# Choosing a formula for the initial direction of a switching path

**Problem.** In a model hafnia cell with chosen round parameters, polar oxygens shift by $u$ and hafnium atoms by $\pm v$. A steepest-descent path leaves the barrier top at $u=v=0$. Lengths are measured by $ds^2=G_u\,du^2+G_v\,dv^2$, with $r=G_v/G_u$. The starting slope is

$$\frac{dv}{du}=\frac{0.5}{1+\kappa r/3000},$$

where 3000 eV/nm² is the stiffness of $v$ and $\kappa$ is the size of the downward curvature felt by $u$. Two shortcuts fix $\kappa$ in advance: 1000 eV/nm² if $v$ follows $u$ fully, 250 eV/nm² if $v$ stays at 0. For which $r$ is a shortcut good to 10 %?

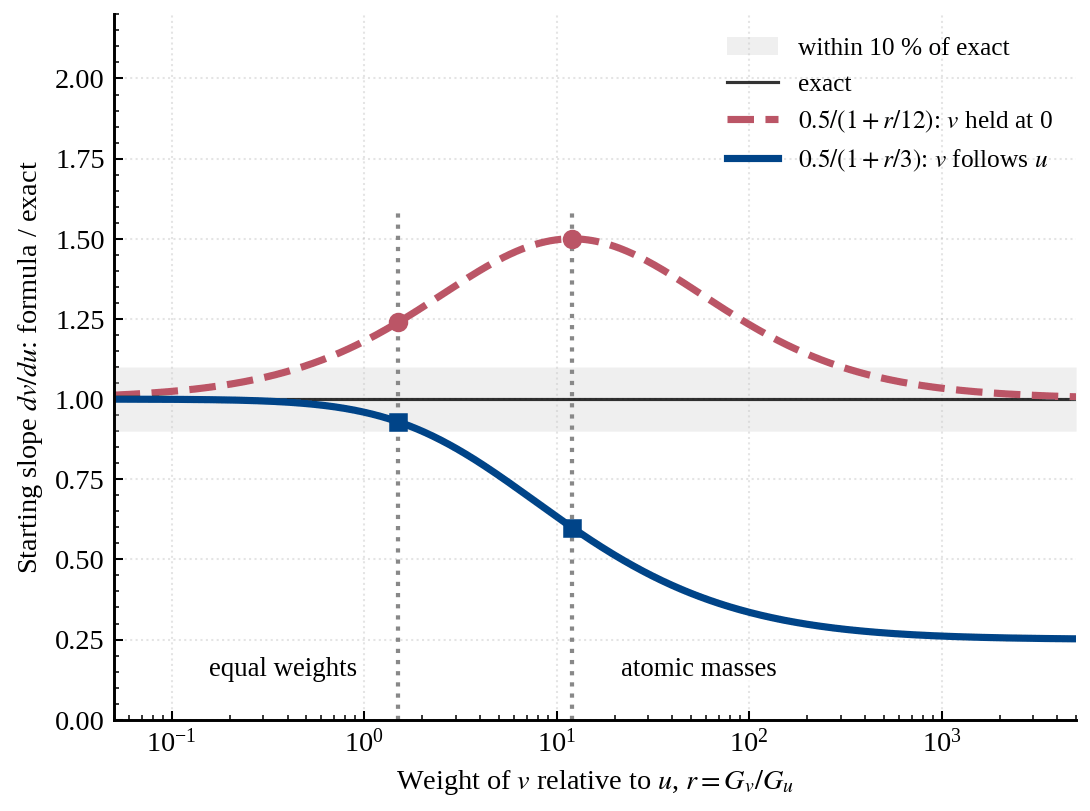

**Solution.**

*Light $v$.* Follow the blue curve to the lower edge of the grey band. It leaves at $r\approx2$, so the "follows" formula serves for all smaller $r$. Equal atomic weights fall inside this range.

*Heavy $v$.* The dashed curve re-enters the band near $r\approx300$. Beyond that, use the "held" formula.

The dashed curve also lies in the band at the far left, though $v$ is anything but held there. When $\kappa r\ll3000$, the slope is close to 0.5 whichever $\kappa$ is inserted. Only the right-hand agreement tests the assumption that $v$ stands still.

*Between.* Atomic masses give $r\approx12$, where neither shortcut passes. The formulas yield

$$\frac{0.5}{1+12/3}=0.10,\qquad \frac{0.5}{1+12/12}=0.25.$$

Divide each by the height of its own marker on the right dotted line. Both divisions return the same exact slope, about 0.17. The true $\kappa$ lies between the two fixed values, so the shortcuts still bracket the answer.

**Result.** For this model:

| Range | Use |
|---|---|
| $r\lesssim2$ | $0.5/(1+r/3)$ |
| $2\lesssim r\lesssim300$ | the full two-coordinate eigenvalue problem |
| $r\gtrsim300$ | $0.5/(1+r/12)$ |